# Na⁺ in a finite water droplet: where does the Born correction come from?

## Question

I model a Na⁺ ion in the rinse water above a gate oxide. The ion sits at the centre of a spherical water droplet of radius 1.5 nm, surrounded by vacuum, and I have its solvation free energy in that droplet. The real target is the same droplet embedded in bulk water. I also want the cost of moving the ion from the water into the oxide.

I was handed three formulas, for a charge $q$ at the centre of an empty sphere of radius $a$ in a medium of relative permittivity $\varepsilon$. One gives the full solvation free energy, one gives the transfer between two media, and one gives the part due to the medium beyond a radius $R$. Can they be derived in two ways that do not lean on each other, and what does each way assume?

## Answer

### Conventions and result

I use SI units; replacing $q^2/4\pi\varepsilon_0$ by $q^2$ gives the Gaussian form. The permittivity $\varepsilon$ is the static relative one at the temperature considered. The ion is a point charge $q$ at the centre of a cavity of radius $a$ with relative permittivity 1 inside.

$\Delta G$ is the reversible isothermal work of charging the ion in the medium, minus the same work in vacuum. Cavity radius and density of the medium are held fixed, and the work of making the uncharged cavity is not included. The three results are

$$\Delta G=-\frac{q^2}{8\pi\varepsilon_0 a}\left(1-\frac1\varepsilon\right),\tag{1}$$

$$\Delta G_{1\to2}=\frac{q^2}{8\pi\varepsilon_0 a}\left(\frac1{\varepsilon_2}-\frac1{\varepsilon_1}\right),\tag{2}$$

$$\Delta G_{>R}=-\frac{q^2}{8\pi\varepsilon_0 R}\left(1-\frac1\varepsilon\right).\tag{3}$$

Equation (3) is what must be added to the free energy of the droplet in vacuum. Equation (2) refers to an ion deep inside each medium, with the same $a$ in both.

### Route 1: solve for the potential, then charge the ion

Take three regions: the empty cavity $r<a$, the droplet $a<r<R$ with permittivity $\varepsilon$, and the surroundings $r>R$ with permittivity $\varepsilon_o$. Setting $\varepsilon_o=1$ describes the droplet in vacuum, and $\varepsilon_o=\varepsilon$ describes the embedded droplet.

**The potential.** Charge and boundaries are spherically symmetric, and the potential that vanishes at infinity is unique, so it depends on $r$ alone. Laplace's equation then allows a term in $1/r$ and a constant in each region:

$$\phi=\frac{q}{4\pi\varepsilon_0}\times\begin{cases}\dfrac1r+C, & r<a,\\ \dfrac Br+D, & a<r<R,\\ \dfrac Ar, & r>R.\end{cases}$$

The coefficient of $1/r$ in the cavity is fixed by the point charge. There is no free charge on the boundaries, so the permittivity times $d\phi/dr$ is continuous:

$$1=\varepsilon B,\qquad \varepsilon B=\varepsilon_o A .$$

Hence $B=1/\varepsilon$ and $A=1/\varepsilon_o$. Continuity of $\phi$ at $R$ gives

$$D=\frac1R\left(\frac1{\varepsilon_o}-\frac1\varepsilon\right),$$

and continuity at $a$ gives $1/a+C=1/(\varepsilon a)+D$, so that

$$C=-\frac1a\left(1-\frac1\varepsilon\right)+\frac1R\left(\frac1{\varepsilon_o}-\frac1\varepsilon\right).$$

The term $q/4\pi\varepsilon_0r$ in the cavity is the ion's own vacuum potential. The remainder, $\phi_{\rm r}=qC/4\pi\varepsilon_0$, is the reaction potential: the potential that the polarised media produce at the ion.

**The work.** Let the ion carry the charge $\lambda q$, with $\lambda$ rising slowly from 0 to 1. The equations are linear, so the reaction potential at that stage is $\lambda\phi_{\rm r}$. Adding the charge $q\,d\lambda$ costs $\lambda\phi_{\rm r}q\,d\lambda$ beyond the vacuum work, which cancels in $\Delta G$. Therefore

$$\Delta G=q\phi_{\rm r}\int_0^1\lambda\,d\lambda=\frac12q\phi_{\rm r},$$

or, written out,

$$\Delta G(\varepsilon_o)=\frac{q^2}{8\pi\varepsilon_0}\left[-\frac1a\left(1-\frac1\varepsilon\right)+\frac1R\left(\frac1{\varepsilon_o}-\frac1\varepsilon\right)\right].\tag{4}$$

**The three results.** With $\varepsilon_o=\varepsilon$ the second term vanishes and (4) becomes (1). Subtracting (1) for medium 1 from (1) for medium 2 removes the terms without a permittivity and leaves (2).

With $\varepsilon_o=1$, equation (4) gives the droplet in vacuum:

$$\Delta G_{\rm drop}=-\frac{q^2}{8\pi\varepsilon_0}\left(\frac1a-\frac1R\right)\left(1-\frac1\varepsilon\right).\tag{5}$$

The embedded droplet minus the droplet in vacuum is (1) minus (5). The terms in $1/a$ cancel, and the rest is (3).

### Route 2: let the polarisation minimise the free energy

This route keeps the full charge $q$ in place throughout. It treats the polarisation density $\mathbf P(\mathbf r)$ of the medium as the unknown and finds the $\mathbf P$ of lowest free energy. The permittivity may now be any function $\varepsilon(r)>1$ in the medium, and $\chi=\varepsilon-1$.

**The functional.** Let $\mathbf E_0$ be the vacuum field of the ion and $\mathbf E_P$ the field produced by $\mathbf P$. The electrostatic energy of all charges, free and bound, is

$$\frac{\varepsilon_0}2\int|\mathbf E_0+\mathbf E_P|^2\,dV .$$

The part in $|\mathbf E_0|^2$ is the ion's vacuum energy and drops out of $\Delta G$. For the cross term, note that $\varepsilon_0\mathbf E_P+\mathbf P$ has no divergence, because its sources are the bound charges counted once with each sign. An electrostatic field $\mathbf E$ is a gradient, so the integral of its product with a divergence-free field vanishes when the surface terms do, as they do for the decaying fields used here. This gives

$$\varepsilon_0\int\mathbf E\cdot\mathbf E_P\,dV=-\int\mathbf P\cdot\mathbf E\,dV.\tag{6}$$

Polarising the material also has a local cost, taken as quadratic in $\mathbf P$. Using (6) with $\mathbf E=\mathbf E_0$, the free energy relative to vacuum is

$$F[\mathbf P]=\int\frac{P^2}{2\varepsilon_0\chi}\,dV-\int\mathbf P\cdot\mathbf E_0\,dV+\frac{\varepsilon_0}2\int E_P^2\,dV.\tag{7}$$

**The condition for a minimum.** Change $\mathbf P$ by $\delta\mathbf P$. By (6), applied to $\delta\mathbf P$ and the field $\mathbf E_P$, the last term changes by $-\int\delta\mathbf P\cdot\mathbf E_P\,dV$. The first-order change of $F$ vanishes for every $\delta\mathbf P$ when

$$\mathbf P=\varepsilon_0\chi\,(\mathbf E_0+\mathbf E_P).\tag{8}$$

This is the linear dielectric law, which confirms the coefficient of the local cost. The first term of (7) is strictly convex for $\chi>0$, the second is linear and the third is convex. A solution of (8) is therefore the one minimum of $F$.

**The solution.** Try a radial polarisation $P(r)$. The bound charge inside a sphere of radius $r$, including the charge on the cavity wall, is $-4\pi r^2P(r)$. Gauss's law then gives

$$E_P(r)=-\frac{P(r)}{\varepsilon_0}.$$

Inserting this in (8) gives $P(1+\chi)=\varepsilon_0\chi E_0$, so

$$P(r)=\varepsilon_0\left(1-\frac1{\varepsilon(r)}\right)E_0(r).\tag{9}$$

This satisfies (8) at every point, so the radial trial form is the minimum among all polarisations, radial or not.

**The free energy.** For radial $P$ the two positive terms of (7) combine:

$$F=\int\left[\frac{\varepsilon P^2}{2\varepsilon_0(\varepsilon-1)}-PE_0\right]dV .$$

At the solution (9) the first term in the bracket is half as large as the second, and the bracket equals

$$-\frac{\varepsilon_0}2\left(1-\frac1\varepsilon\right)E_0^2 .$$

With $E_0=q/4\pi\varepsilon_0r^2$ and $dV=4\pi r^2dr$,

$$\Delta G=-\frac{q^2}{8\pi\varepsilon_0}\int_a^\infty\left(1-\frac1{\varepsilon(r)}\right)\frac{dr}{r^2}.\tag{10}$$

**The three results.** A constant $\varepsilon$ gives (1), since $\int_a^\infty dr/r^2=1/a$. The difference between two constants gives (2). Starting the integral at $R$ gives (3).

Equation (10) is a sum over shells, each with its own permittivity. The contribution from beyond $R$ thus does not depend on the profile $\varepsilon(r)$ inside $R$. Even the cavity radius $a$ drops out of the correction.

### Numbers for the droplet

For Na⁺ the charge is $q=+e$. I assume a cavity radius of 0.2 nm in both media, a relative permittivity of 80 for the model water and one of 4 for the model oxide. The table applies (5), (3) and (1) to a sphere of radius 1.5 nm in each medium. Its last column is oxide minus water. All entries are in eV and belong to this model.

| Contribution | Water | Oxide | Water → oxide |
|---|---:|---:|---:|
| Medium between $a$ and $R$ | -3.081 | -2.340 | 0.741 |
| Medium beyond $R$ | -0.474 | -0.360 | 0.114 |
| Total | -3.555 | -2.700 | 0.855 |

The correction you need for the embedded water droplet is -0.474 eV. Dividing (3) by (1) shows that it is the fraction $a/R$ of the total, here 0.133.

The transfer cost is positive, so the ion has the lower electrostatic free energy in the water. If you compute the transfer from two spheres of equal radius in vacuum, their missing parts do not cancel: the middle row leaves 0.114 eV to be added.

Growing the droplet reduces the correction as $1/R$. To bring its magnitude down to 0.01 eV in the model water, (3) requires a radius of 71.1 nm.

The solvation free energy $\Delta G$ of the ion is plotted against the droplet radius $R$ for the water droplet in vacuum and for the same droplet embedded in bulk water, with $a$ fixed at 0.2 nm and $\varepsilon$ at 80. The vertical gap between the curve and the horizontal line is the size of the correction (3), which shrinks as the droplet grows. The embedded value itself does not depend on $R$.

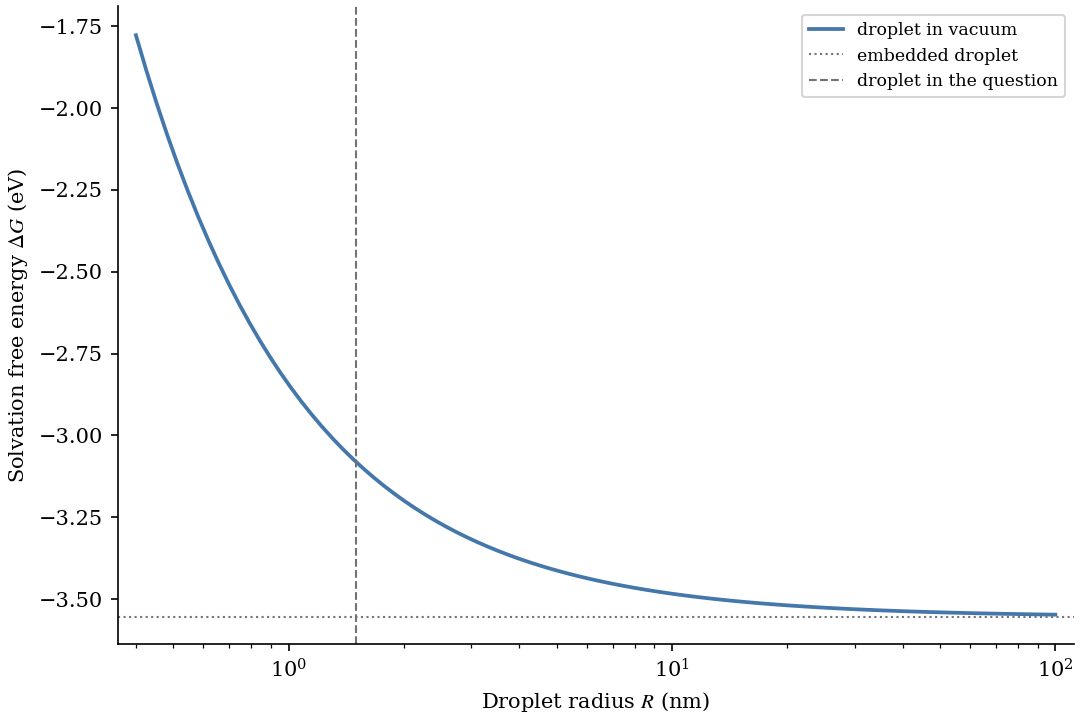

### What both routes assume

- **A linear, local and isotropic medium.** The polarisation at a point is proportional to the field at that point. The permittivity next to the ion has no dependence on the strength of its field.
- **Fixed geometry.** The radii $a$ and $R$ and the density do not respond to the charge. Equation (2) also needs the same $a$ in both media.
- **Spherical symmetry.** The ion is at the common centre of cavity and droplet. For the transfer, each medium extends to infinity around the ion, so no interface contributes.
- **No mobile charge in the medium.** All charge other than the ion is bound charge.

The result is a free energy because $\varepsilon$ is taken at a fixed temperature $T$. The corresponding internal energy at fixed density and $a$ follows from $\Delta U=\Delta G-T\,\partial\Delta G/\partial T$:

$$\Delta U=-\frac{q^2}{8\pi\varepsilon_0a}\left(1-\frac1\varepsilon-\frac{T}{\varepsilon^2}\frac{d\varepsilon}{dT}\right).$$

It equals $\Delta G$ when $\varepsilon$ does not change with temperature.

### What Route 1 assumes in addition

Route 1 needs a charging path. The medium must be in equilibrium at each $\lambda$, and its response must be linear all the way from 0 to $q$. This proportionality is the source of the factor $\tfrac12$. The derivation above also takes the permittivity as constant within each region, with sharp boundaries.

Its boundary-value method shows what happens when the droplet consists of explicit molecules and loses its symmetry. Freeze their charges and the ion as a density $\rho(\mathbf r)$ in vacuum inside $R$, with total charge $q$, and put the continuum beyond $R$. Define the multipoles

$$M_{lm}=\frac{4\pi}{2l+1}\int\rho\,r^l\,Y_{lm}^*\,dV .$$

Between the charges and the boundary, each component of $4\pi\varepsilon_0\phi$ is $(M_{lm}r^{-l-1}+C_{lm}r^l)Y_{lm}$. Outside it is proportional to $r^{-l-1}Y_{lm}$. The two continuity conditions at $R$ give

$$C_{lm}=-\frac{(l+1)(\varepsilon-1)}{l+(l+1)\varepsilon}\,\frac{M_{lm}}{R^{2l+1}} .$$

The charging work is half the integral of $\rho$ times the reaction potential:

$$\Delta G_{>R}=-\frac1{8\pi\varepsilon_0}\sum_{l,m}\frac{2l+1}{4\pi}\,\frac{(l+1)(\varepsilon-1)}{l+(l+1)\varepsilon}\,\frac{|M_{lm}|^2}{R^{2l+1}} .$$

Since $|M_{00}|^2=4\pi q^2$, the term $l=0$ is (3) for any frozen arrangement with net charge $q$. For $\varepsilon>1$ the other terms are zero or negative. They vanish for a spherically symmetric $\rho$, and then (3) is the whole correction.

### What Route 2 assumes in addition

Route 2 needs no charging path, but it needs a free energy that exists as a functional of $\mathbf P$. The local cost must be quadratic and positive, which means $\varepsilon>1$ wherever there is polarisable material. The medium must have reached the minimum of that functional at the final charge.

Here the factor $\tfrac12$ has another source: at the minimum, the cost of creating the polarisation takes back half of the energy gained in the ion's field. In return for these premises, the route admits any radial profile $\varepsilon(r)>1$ and assigns to each shell its own share of the free energy.